# Persistent corrugation after nanosheet-edge merging

Silicon nanosheets with (110) edges, thickness $T$ and vertical gap $S$, grow SiGe outward from their edges. I want the time at which the deposits of neighbouring sheets meet and the shape of the front afterwards. For fully developed {111} facets of equal normal growth rate $v$, I derive

$$t_m=\frac{S}{2\sqrt3\,v},\qquad D=\frac{T+S}{2\sqrt2},$$

where $t_m$ is the meeting time and $D$ the ridge-to-valley depth of the merged front. The depth does not change with further growth as long as no other facet appears.

## Premises and conventions

1. The sheets lie in (001) planes and run along $[1\bar10]$. I take $x$ along $[110]$, outward from the edges, and $z$ along $[001]$. The shape does not vary along $[1\bar10]$, so I work in the $xz$ plane.
2. The stack is periodic with period $P=T+S$. Sheet number $n$ is centred at $z=nP$, and all sheets have the same crystal orientation.
3. The gaps are closed by dielectric spacers whose outer faces are flush with the sheet edges, at $x=0$. Nothing nucleates on the dielectric, but SiGe that started on a sheet edge may spread over it.
4. At $t=0$ each edge carries a complete triangular cap. Its two facets, (111) and $(11\bar1)$, pass through the upper and lower corners of the edge.
5. Each facet moves along its own normal at the same constant rate $v$, before and after merging. No other facet appears.
6. Facet angles are those of a cubic lattice; I leave out their change by misfit strain.

## Facet directions

The unit vectors of my axes are $(1,1,0)/\sqrt2$ and $(0,0,1)$. The unit normal of (111) is $(1,1,1)/\sqrt3$. Its components are therefore

$$n_x=\frac{1+1}{\sqrt2\sqrt3}=\sqrt{\frac23},\qquad n_z=\frac1{\sqrt3}.$$

For $(11\bar1)$ the second component changes sign. Both normals are perpendicular to $[1\bar10]$, as the two-dimensional treatment requires. The angle between either facet and the (110) edge plane is $\arccos\sqrt{2/3}$, or 35.3 degrees.

## One cap before contact

I take the sheet centred at $z=0$. Its upper facet obeys $n_x x+n_z z=C(t)$. At $t=0$ it passes through $(x,z)=(0,T/2)$, so $C(0)=T/(2\sqrt3)$. Because the normal has unit length, motion at normal speed $v$ adds $vt$ to this constant:

$$\sqrt{\frac23}\,x+\frac{z}{\sqrt3}=\frac{T}{2\sqrt3}+vt .$$

The lower facet follows from $z\to-z$. Multiplying by $\sqrt3$ and solving for $x$ gives the whole cap,

$$x(z,t)=\frac{1}{\sqrt2}\left(\frac T2+\sqrt3\,vt-|z|\right),$$

wherever the right side is positive.

Two speeds can be read off. The ridge at $z=0$ stands at

$$x_r(t)=\frac{T}{2\sqrt2}+\sqrt{\frac32}\,vt ,$$

so it advances at $u_c=\sqrt{3/2}\,v$. The foot of the cap, where $x=0$, lies at $|z|=T/2+\sqrt3\,vt$ and spreads over the dielectric at $\sqrt3\,v$. Both speeds exceed $v$ because each is the speed of an intersection line, measured obliquely to the facet normal.

## Contact across the gap

The upper foot of one cap and the lower foot of the next approach each other, each at $\sqrt3\,v$. The dielectric still exposed between them has width

$$g(t)=S-2\sqrt3\,vt .$$

Setting $g=0$ gives the meeting time

$$t_m=\frac{S}{2\sqrt3\,v}.$$

I also need to know whether the facets touch first at the dielectric or farther out, since the second case would enclose a void. At distance $x$ from the dielectric, each facet has receded by $\sqrt2\,x$ towards its own sheet centre. The opening there is

$$g(x,t)=S-2\sqrt3\,vt+2\sqrt2\,x .$$

This is smallest at $x=0$. The facets first touch at the dielectric, in the middle of the gap, and the opening closes from the bottom outward. Under the premises no void is enclosed.

## The merged front

After contact, the solid is the union of the growing caps. At a given $z$ the front is set by the cap that reaches farthest out. The cap height falls with distance from its sheet centre, so the nearest sheet sets the front. Between the centres $z=0$ and $z=P$, the front is

$$x(z,t)=\frac1{\sqrt2}\left(\frac T2+\sqrt3\,vt-\min(z,P-z)\right).$$

The valley lies at $z=P/2$. Inserting this value and using $T-P=-S$, I find

$$x_v(t)=\frac1{\sqrt2}\left(\sqrt3\,vt-\frac S2\right)=\sqrt{\frac32}\,v\,(t-t_m).$$

The valley starts from the dielectric at $t_m$ and advances at $u_c$, the speed of the ridge. Subtraction gives

$$D=x_r-x_v=\frac{T}{2\sqrt2}+\frac{S}{2\sqrt2}=\frac{T+S}{2\sqrt2}.$$

The time has dropped out, and so has the growth rate. Ridge and valley are intersections of the same two facet orientations, moving at the same normal rates, so they have the same velocity. The zigzag moves outward as a rigid shape.

The depth contains $T$ and $S$ through their sum. At fixed period, a thinner sheet with a wider gap merges later but leaves the same corrugation.

Both sides of the zigzag are straight, so the mean front position is midway between ridge and valley:

$$\bar x(t)=u_c(t-t_m)+\frac D2,\qquad t\ge t_m .$$

The ratio $D/\bar x$ equals 2 at contact and tends to zero as growth continues. A thicker deposit reduces the relative corrugation and leaves the absolute one unchanged.

## Check by deposited area

The cap area in the $xz$ plane gives an independent check. With base $b=T+2\sqrt3\,vt$, a cap has height $b/(2\sqrt2)$ and area $b^2/(4\sqrt2)$. Each of its two facets has length

$$\sqrt{\left(\frac b2\right)^2+\left(\frac{b}{2\sqrt2}\right)^2}=\frac b2\sqrt{\frac32}.$$

Area is added at the rate of total facet length times $v$. From the start to contact this amounts to

$$\int_0^{t_m}\sqrt{\frac32}\,v\left(T+2\sqrt3\,vt\right)dt=\frac{(T+S)^2-T^2}{4\sqrt2}.$$

The right side is the cap area at contact minus the initial cap area, as it must be. After contact the facet length per period is $P\sqrt{3/2}$. The added area per unit time is then $P\sqrt{3/2}\,v=Pu_c$, which agrees with a rigid front moving at $u_c$.

## Why the absence of another facet matters

I now relax premise 5 and place a narrow (110) strip on the front. Let it move outward at a constant rate $u$, independent of its width.

**Strip in a valley.** If the strip is a distance $\Delta$ outward of the line where the two {111} facets would intersect, its width is $w_v=2\sqrt2\,\Delta$. The intersection line moves at $u_c$, so

$$\frac{dw_v}{dt}=2\sqrt2\,(u-u_c).$$

**Strip on a ridge.** Here the strip lies inward of the intersection line, and the sign is reversed:

$$\frac{dw_r}{dt}=2\sqrt2\,(u_c-u).$$

For $u>u_c$ a valley strip widens and a ridge strip shrinks. For $u<u_c$ the roles are exchanged. Thus, whenever $u\ne u_c$, one of the two places amplifies a (110) strip. The persistence of the zigzag rests on the absence of such a strip at that place.

If strips of vanishing initial width appear at all the amplifying lines together, they must cross the depth $D$ at relative speed $|u-u_c|$. The front becomes flat after

$$t_f=\frac{D}{|u-u_c|}.$$

The ridge result also describes how a complete cap can form from a bare edge. Suppose the two {111} facets start at the edge corners at $t=0$, while the (110) face between them moves at $u$. Its initial width is $T$, and it vanishes if $u>u_c$, at

$$t_c=\frac{T}{2\sqrt2\,(u-u_c)}.$$

The facet planes are the same as in premise 4, so $t_m$ is unchanged, and so is the merged front once $t$ exceeds both $t_c$ and $t_m$. But a cap completed in this way implies $u>u_c$, which is the condition for a valley strip to widen. In that case the corrugation persists if no (110) strip nucleates in the valleys.

## One sheet that starts late

I return to premise 5 and let a single sheet acquire its initial cap at $t=\delta$ instead of $t=0$. I require $\sqrt3\,v\delta<S$, so that its neighbours have not reached its edge by then. In its facet equations $t$ is replaced by $t-\delta$. Intersecting its upper facet with the lower facet of the next sheet gives a valley at

$$z=\frac P2-\frac{\sqrt3\,v\delta}{2},\qquad x=\frac{1}{2\sqrt2}\left(2\sqrt3\,vt-S-\sqrt3\,v\delta\right).$$

The valley is displaced towards the late sheet. Measured from this valley, the ridge heights are

$$D_{\rm late}=\frac{P-\sqrt3\,v\delta}{2\sqrt2},\qquad D_{\rm next}=\frac{P+\sqrt3\,v\delta}{2\sqrt2}.$$

Neither contains $t$. The late ridge stays behind its neighbour by $u_c\delta$, so the merged front retains the difference in starting time as well as the period of the stack.

## Numerical illustration

I take Si sheets 6 nm thick with gaps of 12 nm and grow SiGe for 180 s. The {111} rate is an assumed 0.05 nm/s, so the times and positions below belong to this model. The depth follows from the dimensions and the facet geometry.

| Quantity | Value |
|---|---|
| Period $P$ | 18 nm |
| Meeting time $t_m$ | 69.3 s |
| Ridge position at the end | 13.1 nm |
| Valley position at the end | 6.78 nm |
| Depth $D$ | 6.36 nm |

Growth ends after contact, and the difference between the ridge and valley positions reproduces $D$.

The zigzag present at $t_m$ has the same shape at the end of growth and has only moved outward. The curves show the front $x(z)$ around two neighbouring sheets, centred at $z=0$ and $z=P$, for $T=$ 6 nm, $S=$ 12 nm and $v=$ 0.05 nm/s. Before contact the caps are separate, and the flat parts at $x=0$ are exposed dielectric.

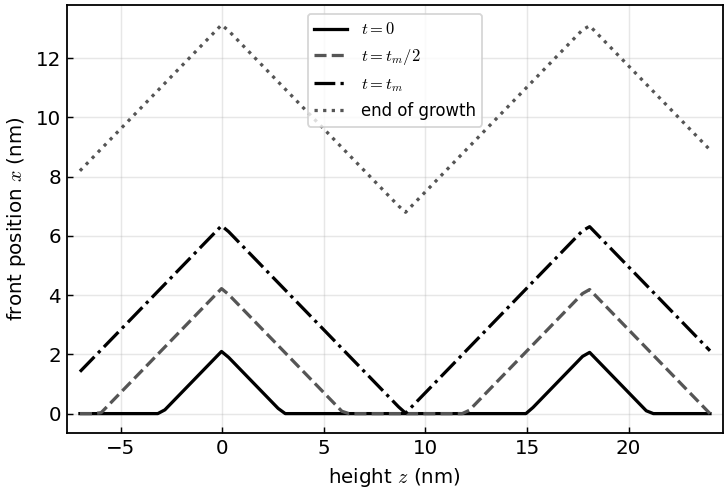

For the (110) strip I assume $u=$ 0.1 nm/s, which is above $u_c=$ 0.0612 nm/s. Starting from bare edges, the caps would be complete after 54.7 s, before the deposits meet. Strips nucleated together in all valleys would flatten the merged front in 164 s; without them the depth remains 6.36 nm.

With an assumed delay of 20 s on one sheet and no (110) strips, its ridge stands 5.75 nm above the adjacent valleys, while the neighbouring ridges stand 6.98 nm above the same valleys. Continued growth under the premises preserves both heights.